\section*{Mean velocity of a domain wall above Walker breakdown}

\subsection*{Question}

A head-to-head transverse wall sits in a permalloy nanowire, and a constant field several times the Walker field $H_W$ is applied along the wire. The wall no longer moves steadily, because its magnetization turns about the wire axis. How do I derive the time-averaged velocity from the Landau--Lifshitz--Gilbert equation, if the wall width is held fixed and there is no Dzyaloshinskii--Moriya interaction (DMI)? And may I use the high-field limit, in which the velocity is proportional to $H$, at such a field?

\subsection*{Answer}

For $H>H_W$ the mean velocity is
\begin{equation}
\bar v=\frac{\gamma_0\Delta}{\alpha}\left[H-\frac{\sqrt{H^2-H_W^2}}{1+\alpha^2}\right],
\label{eq:result}
\end{equation}
and it tends to $\gamma_0\Delta H\alpha/(1+\alpha^2)$ as $H\to\infty$. The derivation reduces the magnetization dynamics to two coordinates, finds the time for half a turn of the wall angle, and averages. The model wire at the end shows that several times $H_W$ can still be far from the limit.

\subsubsection*{1. Premises and conventions}

The wire lies along $x$, has cross-section $S$, and is long compared with the wall. The unit vector $\mathbf m$ is the direction of the magnetization, whose magnitude $M_s$ is constant, and $\mathbf m$ depends on $x$ and $t$. It obeys
\begin{equation}
\dot{\mathbf m}=-\gamma_0\,\mathbf m\times\mathbf H_{\rm eff}+\alpha\,\mathbf m\times\dot{\mathbf m},
\qquad \gamma_0=\frac{\mu_0 g\mu_B}{\hbar}>0,
\label{eq:llg}
\end{equation}
with damping $\alpha>0$ and fields in A/m. The energy is
\begin{equation}
E=S\int\left[A\,(\partial_x\mathbf m)^2+K_0(1-m_x^2)+K m_z^2-\mu_0M_sHm_x\right]dx ,
\label{eq:energy}
\end{equation}
where $A$, $K_0$ and $K$ are positive. The axis $x$ is easy and $z$, the normal of the strip, is hard. Magnetostatic energy enters through the local constants $K_0$ and $K$. The field $H>0$ is uniform and constant. There is no DMI, pinning, current or thermal noise. The effective field is defined by $\delta E=-\mu_0M_sS\int\mathbf H_{\rm eff}\cdot\delta\mathbf m\,dx$.

The rigid-width premise is that $\mathbf m$ keeps the form
\begin{equation}
\mathbf m=(\cos\theta,\ \sin\theta\cos\varphi,\ \sin\theta\sin\varphi),\qquad
\theta=2\arctan e^{(x-q)/\Delta},
\label{eq:ansatz}
\end{equation}
with constant $\Delta$. The wall position $q(t)$ and the wall angle $\varphi(t)$ are the two coordinates, and the equation of motion is imposed through its projections on changes of $q$ and $\varphi$. Far to the left $m_x=+1$ and far to the right $m_x=-1$, so the wall is head-to-head.

\subsubsection*{2. Projecting the equation of motion}

Take the cross product of $\mathbf m$ with \eqref{eq:llg}. Since $\mathbf m\cdot\dot{\mathbf m}=0$, one has $\mathbf m\times(\mathbf m\times\dot{\mathbf m})=-\dot{\mathbf m}$. Also $\mathbf m\times(\mathbf m\times\mathbf H_{\rm eff})=-\mathbf H_\perp$, where $\mathbf H_\perp$ is the part of $\mathbf H_{\rm eff}$ perpendicular to $\mathbf m$. Hence
\begin{equation}
\gamma_0\mathbf H_\perp=\mathbf m\times\dot{\mathbf m}+\alpha\dot{\mathbf m}.
\label{eq:perp}
\end{equation}
Let $\xi_i$ stand for $q$ or $\varphi$. The vector $\partial\mathbf m/\partial\xi_i$ is perpendicular to $\mathbf m$, so its scalar product with $\mathbf H_\perp$ equals that with $\mathbf H_{\rm eff}$. Multiply \eqref{eq:perp} by this vector, integrate over $x$, and insert $\dot{\mathbf m}=\sum_j\dot\xi_j\,\partial\mathbf m/\partial\xi_j$. The definition of $\mathbf H_{\rm eff}$ then gives
\begin{equation}
-\frac{\gamma_0}{\mu_0M_sS}\frac{\partial E}{\partial\xi_i}=\sum_j\left(G_{ij}+\alpha D_{ij}\right)\dot\xi_j,
\label{eq:thiele}
\end{equation}
\begin{equation}
G_{ij}=\int\frac{\partial\mathbf m}{\partial\xi_i}\cdot\left(\mathbf m\times\frac{\partial\mathbf m}{\partial\xi_j}\right)dx,\qquad
D_{ij}=\int\frac{\partial\mathbf m}{\partial\xi_i}\cdot\frac{\partial\mathbf m}{\partial\xi_j}\,dx .
\end{equation}

\paragraph{The coefficients.} With $s=(x-q)/\Delta$, the profile \eqref{eq:ansatz} has
\begin{equation}
\sin\theta=\operatorname{sech}s,\qquad \cos\theta=-\tanh s,\qquad \partial_x\theta=\frac{\sin\theta}{\Delta}.
\end{equation}
Let $\mathbf e_\theta$ and $\mathbf e_\varphi$ be the unit vectors of increasing $\theta$ and $\varphi$. They satisfy $\mathbf m\times\mathbf e_\theta=\mathbf e_\varphi$ and $\mathbf m\times\mathbf e_\varphi=-\mathbf e_\theta$. The derivatives are
\begin{equation}
\frac{\partial\mathbf m}{\partial q}=-\frac{\sin\theta}{\Delta}\,\mathbf e_\theta,\qquad
\frac{\partial\mathbf m}{\partial\varphi}=\sin\theta\,\mathbf e_\varphi .
\end{equation}
Because $\int\sin^2\theta\,dx=\Delta\int\operatorname{sech}^2 s\,ds=2\Delta$, it follows that
\begin{equation}
D_{qq}=\frac{2}{\Delta},\quad D_{\varphi\varphi}=2\Delta,\quad D_{q\varphi}=D_{\varphi q}=0,\quad
G_{q\varphi}=2,\quad G_{\varphi q}=-2,
\end{equation}
and the diagonal elements of $G$ vanish.

\paragraph{The energy.} The exchange and $K_0$ terms integrate to constants, because $\Delta$ is constant. The hard-axis term gives $2SK\Delta\sin^2\varphi$. For the field term, integrate over a segment from $-L$ to $L$:
\begin{equation}
\int_{-L}^{L}\cos\theta\,dx=\Delta\ln\frac{\cosh[(L+q)/\Delta]}{\cosh[(L-q)/\Delta]}\ \longrightarrow\ 2q\qquad(L\to\infty).
\end{equation}
Therefore
\begin{equation}
E=\text{const}+2SK\Delta\sin^2\varphi-2\mu_0M_sSHq .
\label{eq:Eqphi}
\end{equation}

\paragraph{The two equations.} Insert these results in \eqref{eq:thiele}, halve the $q$ equation, divide the $\varphi$ equation by $-2\Delta$, and define the hard-axis field $H_K$ by $K=\mu_0M_sH_K/2$:
\begin{align}
\dot\varphi+\alpha\frac{\dot q}{\Delta}&=\gamma_0H,
\label{eq:one}\\
\frac{\dot q}{\Delta}-\alpha\dot\varphi&=\frac{\gamma_0H_K}{2}\sin2\varphi .
\label{eq:two}
\end{align}

\subsubsection*{3. The Walker field}

Subtract $\alpha$ times \eqref{eq:two} from \eqref{eq:one} to eliminate $\dot q$:
\begin{equation}
\dot\varphi=\frac{\gamma_0}{1+\alpha^2}\left(H-H_W\sin2\varphi\right),\qquad H_W=\frac{\alpha H_K}{2}.
\label{eq:phidot}
\end{equation}
Add $\alpha$ times \eqref{eq:one} to \eqref{eq:two} to eliminate $\dot\varphi$:
\begin{equation}
\dot q=\frac{\gamma_0\Delta}{1+\alpha^2}\left(\alpha H+\frac{H_K}{2}\sin2\varphi\right).
\label{eq:qdot}
\end{equation}
For $H<H_W$, equation \eqref{eq:phidot} has a rest angle with $\sin2\varphi=H/H_W$ and $\cos2\varphi>0$. It is stable, since the derivative of the right-hand side with respect to $\varphi$ is negative there. With $\dot\varphi=0$, \eqref{eq:one} gives the steady velocity $\gamma_0\Delta H/\alpha$.

For $H>H_W$ the bracket in \eqref{eq:phidot} is at least $H-H_W>0$. No rest angle exists, and $\varphi$ grows without bound. This is Walker breakdown.

\subsubsection*{4. Time for half a turn}

The right-hand side of \eqref{eq:phidot} has period $\pi$ in $\varphi$. Each advance of $\varphi$ by $\pi$ therefore takes the same time
\begin{equation}
\tau=\frac{1+\alpha^2}{\gamma_0}\int_0^{\pi}\frac{d\varphi}{H-H_W\sin2\varphi}
=\frac{1+\alpha^2}{2\gamma_0}\int_{-\pi}^{\pi}\frac{d\psi}{H-H_W\cos\psi}.
\end{equation}
The second form uses $\psi=2\varphi-\pi/2$ and the freedom to shift an integral over a full period. Now put $u=\tan(\psi/2)$, so that $d\psi/du=2/(1+u^2)$ and $\cos\psi=(1-u^2)/(1+u^2)$:
\begin{equation}
\int_{-\pi}^{\pi}\frac{d\psi}{H-H_W\cos\psi}
=2\int_{-\infty}^{\infty}\frac{du}{(H-H_W)+(H+H_W)u^2}
=\frac{2\pi}{\sqrt{H^2-H_W^2}} .
\end{equation}
Both coefficients in the denominator are positive for $H>H_W$, as the last integral requires. Thus
\begin{equation}
\tau=\frac{\pi(1+\alpha^2)}{\gamma_0\sqrt{H^2-H_W^2}} .
\label{eq:tau}
\end{equation}

\subsubsection*{5. The mean velocity}

Integrate \eqref{eq:one} from $0$ to $t$ and solve for the displacement:
\begin{equation}
\frac{q(t)-q(0)}{t}=\frac{\Delta}{\alpha}\left[\gamma_0H-\frac{\varphi(t)-\varphi(0)}{t}\right].
\end{equation}
If $n$ is the number of whole intervals $\tau$ contained in $t$, then $\varphi(t)-\varphi(0)$ lies between $n\pi$ and $(n+1)\pi$. Its quotient with $t$ therefore tends to $\pi/\tau$ as $t\to\infty$, whatever the initial angle. Hence
\begin{equation}
\bar v=\frac{\Delta}{\alpha}\left(\gamma_0H-\frac{\pi}{\tau}\right),
\end{equation}
and \eqref{eq:tau} turns this into \eqref{eq:result}. At $H=H_W$ the formula joins the steady value $\gamma_0\Delta H_W/\alpha$ continuously.

\subsubsection*{6. Why the wall advances at all}

By \eqref{eq:qdot}, the wall runs backwards during part of each cycle if $\alpha H<H_K/2$, that is, if $H<H_W/\alpha^2$. The mean is nevertheless positive. To see this, multiply \eqref{eq:one} by $\dot q$ and \eqref{eq:two} by $-\Delta\dot\varphi$, and add:
\begin{equation}
\gamma_0H\dot q=\alpha\left(\frac{\dot q^2}{\Delta}+\Delta\dot\varphi^2\right)+\frac{d}{dt}\left(\frac{\gamma_0\Delta H_K}{2}\sin^2\varphi\right).
\end{equation}
The last term averages to zero over $\tau$, because $\sin^2\varphi$ returns to its value. With angle brackets for averages over $\tau$,
\begin{equation}
\gamma_0H\bar v=\alpha\left(\frac{\langle\dot q^2\rangle}{\Delta}+\Delta\langle\dot\varphi^2\rangle\right)>0 .
\end{equation}
Up to a common factor, the left side is the energy released by the field and the right side is the energy lost to damping. The mean advance pays for the dissipation.

The kinematic side of the same fact is that \eqref{eq:phidot} makes $\varphi$ turn more slowly where $\sin2\varphi>0$. The wall spends more time in the angles that push it forwards.

\subsubsection*{7. The high-field limit and the minimum}

Use $H-\sqrt{H^2-H_W^2}=H_W^2/(H+\sqrt{H^2-H_W^2})$ to rewrite \eqref{eq:result} as
\begin{equation}
\bar v=\frac{\gamma_0\Delta}{1+\alpha^2}\left[\alpha H+\frac{H_W^2}{\alpha\left(H+\sqrt{H^2-H_W^2}\right)}\right].
\label{eq:split}
\end{equation}
At fixed $H_W$ the second term falls to zero as $H\to\infty$, which leaves
\begin{equation}
\bar v\to\frac{\alpha}{1+\alpha^2}\,\gamma_0\Delta H .
\label{eq:limit}
\end{equation}
The second term carries a factor $1/\alpha$ and the first a factor $\alpha$, so $H\gg H_W$ does not by itself justify the limit. To find the turning point of $\bar v(H)$, differentiate \eqref{eq:result}:
\begin{equation}
\frac{d\bar v}{dH}=\frac{\gamma_0\Delta}{\alpha}\left[1-\frac{H}{(1+\alpha^2)\sqrt{H^2-H_W^2}}\right].
\end{equation}
The quotient $H/\sqrt{H^2-H_W^2}$ decreases with $H$, so the derivative changes sign once, from negative to positive. The zero is a minimum, at
\begin{equation}
H_{\min}=\frac{1+\alpha^2}{\alpha\sqrt{2+\alpha^2}}\,H_W,\qquad
\bar v_{\min}=\frac{\sqrt{2+\alpha^2}}{1+\alpha^2}\,\gamma_0\Delta H_W .
\label{eq:min}
\end{equation}
At this field, $\bar v$ is $(2+\alpha^2)/(1+\alpha^2)$ times the value that \eqref{eq:limit} would give. In general, since $H+\sqrt{H^2-H_W^2}$ lies between $H$ and $2H$, the ratio of the second term in \eqref{eq:split} to the first lies between $H_W^2/(2\alpha^2H^2)$ and $H_W^2/(\alpha^2H^2)$. The limit thus requires $H\gg H_W/\alpha$, which for $\alpha\ll1$ is the same condition as $H\gg H_{\min}$.

\subsubsection*{8. A model permalloy nanowire at 5 times the Walker field}

The following parameters are assumed for a model wire, so the results belong to the model: $g=$ 2, damping $\alpha=$ 0.01, wall width parameter $\Delta=$ 20 nm, and hard-axis field $\mu_0H_K=$ 400 mT. The wire is driven at $H=$ 5$\,H_W$.

The Walker field follows from \eqref{eq:phidot} as $\mu_0H_W=$ 2 mT, and the applied field is $\mu_0H=$ 10 mT. The gyromagnetic factor is $\gamma_0/\mu_0=$ 176 rad/(ns T). Then:
\begin{itemize}
\item The steady velocity at the Walker field is $\gamma_0\Delta H_W/\alpha=$ 704 m/s.
\item Above breakdown, half a turn of the wall angle takes $\tau=$ 1.82 ns by \eqref{eq:tau}.
\item The mean velocity from \eqref{eq:result} is $\bar v=$ 71.4 m/s, a net advance of 130 nm in each interval $\tau$.
\item Direct numerical averaging of \eqref{eq:qdot} over one interval $\tau$ gives 71.4 m/s.
\item The high-field expression \eqref{eq:limit} would give 0.352 m/s, which is too small by a factor of 203.
\end{itemize}
The minimum \eqref{eq:min} lies at $\mu_0H_{\min}=$ 141 mT, above the applied field. At 5 times the Walker field this wire is therefore on the falling branch of $\bar v(H)$: a stronger field at first makes the wall slower on average. The full formula \eqref{eq:result} has to be used here, not its high-field limit.

The plot below shows the wall velocity against $H/H_W$, steady up to $H_W$ and averaged above it, with $\alpha=$ 0.01, $\Delta=$ 20 nm and $\mu_0H_K=$ 400 mT held fixed. Beyond breakdown the velocity falls to its minimum at $H=$ 70.7$\,H_W$, and only well above that field does it merge with the high-field limit. At the field of the model wire, marked by the vertical line, the two curves are still far apart.

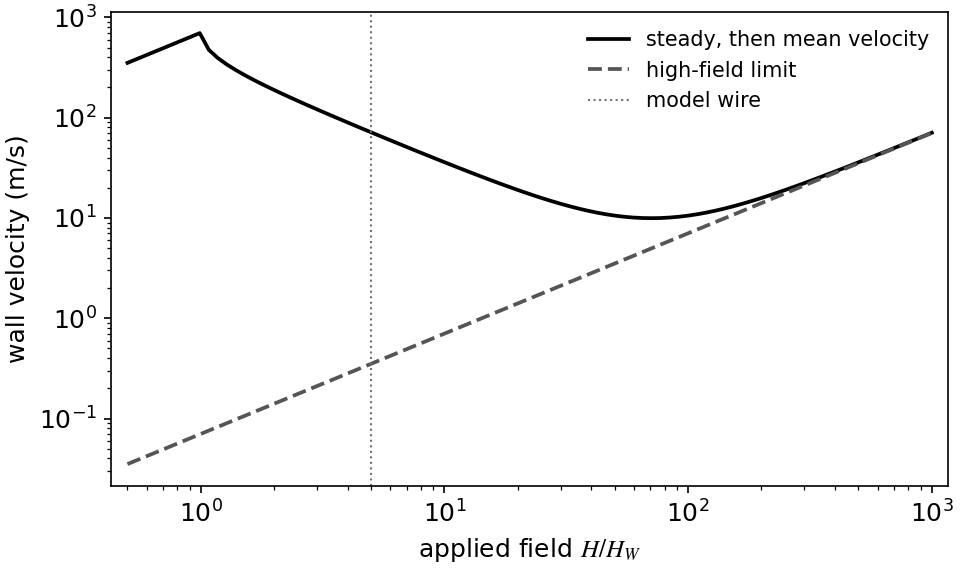

